Dear colleague,

My first argument below is wrong: it claims that Ti⁴⁺ cannot rest at the centre of any regular TiO₆ octahedron.

I use Gaussian units, point nuclei and nonrelativistic electrons. Six oxygen nuclei of charge Zₖe are clamped at Rₖ, and the central nucleus, of charge Ze, moves to R = (X, 0, 0). The part of the Hamiltonian H that depends on X is

V = −Ze² Σᵢ 1/|rᵢ − R| + Ze² Σₖ Zₖ/|Rₖ − R|,

where i labels the electrons. The basis is fixed: it consists of all electronic eigenstates |n⟩ at X = 0, continuum included, with energies Eₙ. I take the ground state |0⟩ to be nondegenerate, so its electron number density ρ has cubic symmetry and the force at X = 0 vanishes. With primes denoting X derivatives at X = 0, second-order perturbation theory gives the energy E₀ + KX²/2, with

K = K₀ + Kᵥ,  K₀ = ⟨0|H″|0⟩,  Kᵥ = −2 Σₙ |⟨n|H′|0⟩|²/(Eₙ − E₀),  (1)

summed over n ≠ 0. K₀ is the bare curvature and Kᵥ the vibronic, or pseudo-Jahn-Teller, term. Kᵥ is negative, because the denominators are positive and H′|0⟩ is not a multiple of |0⟩.

The wrong attempt

Differentiate the Coulomb kernel twice:

∂²(1/r)/∂x² = (3x² − r²)/r⁵.  (2, wrong)

Cubic symmetry makes x², y² and z² equivalent, so 3x² − r² averages to zero over the electron density and over the six oxygen nuclei. Hence K₀ = 0 and K = Kᵥ < 0. The wrong answer is that titanium leaves the centre whatever the bond length and the excitation energies.

The symptom

Remove the oxygens. A spherical density also gives K₀ = 0 by this argument, so try a free one-electron ion. In atomic units its ground state is ψ₀ = √(Z³/π) exp(−Zr), and H′ = −Z cos θ/r², with θ measured from the x axis. The wavefunction moves with the nucleus, so its first-order change per unit X is ψ₁ = −∂ψ₀/∂x = Z cos θ ψ₀. Since perturbation theory also gives ψ₁ = −Σₙ |n⟩⟨n|H′|0⟩/(Eₙ − E₀), the sum in (1) is

Kᵥ = 2⟨ψ₀|H′|ψ₁⟩ = −2Z²⟨cos²θ⟩⟨1/r²⟩ = −4Z⁴/3,  (3)

using ⟨cos²θ⟩ = 1/3 and ⟨1/r²⟩ = 2Z². With K₀ = 0, an ion would lower its energy by moving through empty space. Translation invariance demands K = 0.

The faulty line

Equation (2) holds for r ≠ 0, but I integrated it over a density that includes r = 0. Its x, y and z versions add to zero, whereas the flux of ∇(1/r) through a sphere about the origin is −4π, so that ∇²(1/r) = −4πδ³(r). Each direction takes a third:

∂²(1/r)/∂x² = (3x² − r²)/r⁵ − (4π/3)δ³(r).  (4)

Here the first term is integrated outside a small sphere whose radius then goes to zero.

The mended derivation

The first term of (4) still averages to zero. The delta function contributes nothing for the oxygen nuclei, which lie away from the origin. For the electrons it is multiplied by −Ze² and picks out the density at the nucleus:

K₀ = (4π/3) Ze² ρ(0).  (5)

Thus K₀ > 0 at a cubic site whenever ρ(0) > 0. Any instability of this displacement is then vibronic, and it occurs when |Kᵥ| exceeds K₀.

For a free atom, moving the nucleus is equivalent to translating all the electrons. With the anti-Hermitian operator D = Σᵢ ∂/∂xᵢ we have H(X) = exp(−XD) H(0) exp(XD), so H′ = [H, D] and H″ = [[H, D], D]. The first relation gives ⟨n|H′|0⟩ = (Eₙ − E₀)⟨n|D|0⟩. Inserting the complete set of states in the second gives

K₀ = 2 Σₙ (Eₙ − E₀)|⟨n|D|0⟩|² = −Kᵥ.  (6)

This is the cancellation sum rule. For the one-electron ion, ρ(0) = Z³/π turns (5) into K₀ = 4Z⁴/3 atomic units, which cancels (3).

The plot below shows the energy change of this ion against the displacement of its nucleus, scaled so that the curves hold for any Z. With the electron frozen in ψ₀, the exact Coulomb energy rises and follows K₀X²/2 at small X, although my wrong attempt gave it no curvature at all. The vibronic term alone would send the ion downhill, whereas the sum of the two terms is flat, as translation invariance demands.

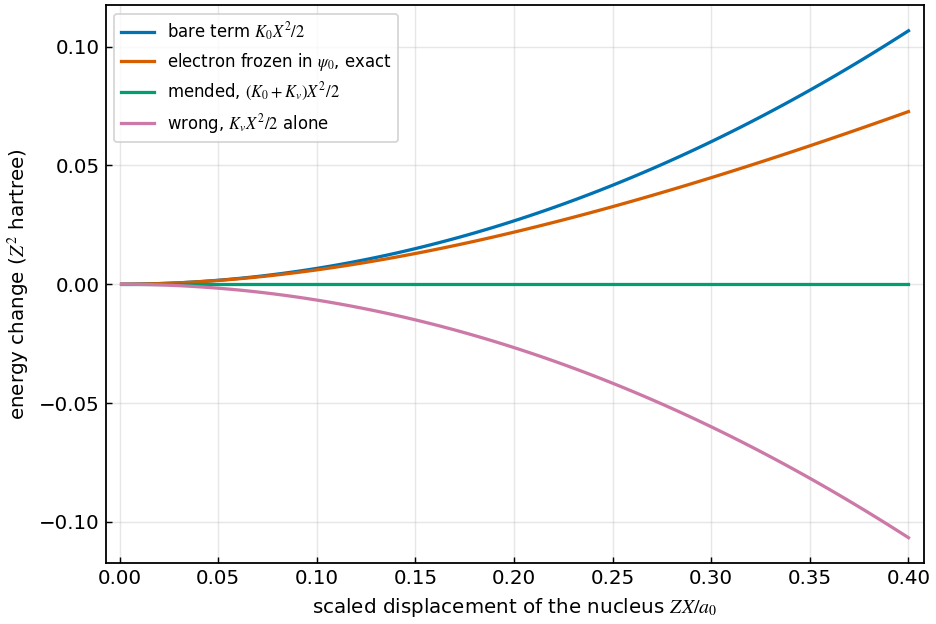

The size of the error in TiO₆

The slip leaves Kᵥ untouched, so it lowers K by the whole of (5). For ρ(0) I assume a model Ti⁴⁺ ion, 1s²2s²2p⁶3s²3p⁶, with hydrogenic orbitals of unscreened charge Z = 22 and no density added at the nucleus by the oxygens. The p orbitals vanish there, and each s electron of principal quantum number m supplies Z³/(πm³a₀³), where a₀ is the Bohr radius. Therefore

ρ(0) = (2Z³/πa₀³)(1 + 1/8 + 1/27) = 7880 a₀⁻³,

K₀ = 7.26 × 10⁵ atomic units = 7.05 × 10⁷ eV/Å².

The 1s pair supplies 86.1% of this.

Now assume that the model octahedron is stable, with a true curvature K = +5 eV/Å². A titanium mass M = 48 amu in the clamped cage then vibrates at the wavenumber √(K/M)/(2πc) = 168 cm⁻¹. The faulty calculation returns the curvature K − K₀ = −7.05 × 10⁷ eV/Å², and would send you looking for an unstable mode with an imaginary wavenumber of magnitude 6.32 × 10⁵ cm⁻¹. The sign is wrong, and the error is 1.41 × 10⁷ times the curvature sought. In the mended calculation of this model, |Kᵥ| falls short of K₀ by a fraction 7.09 × 10⁻⁸ of K₀, and that remainder holds the titanium at the centre.

With best wishes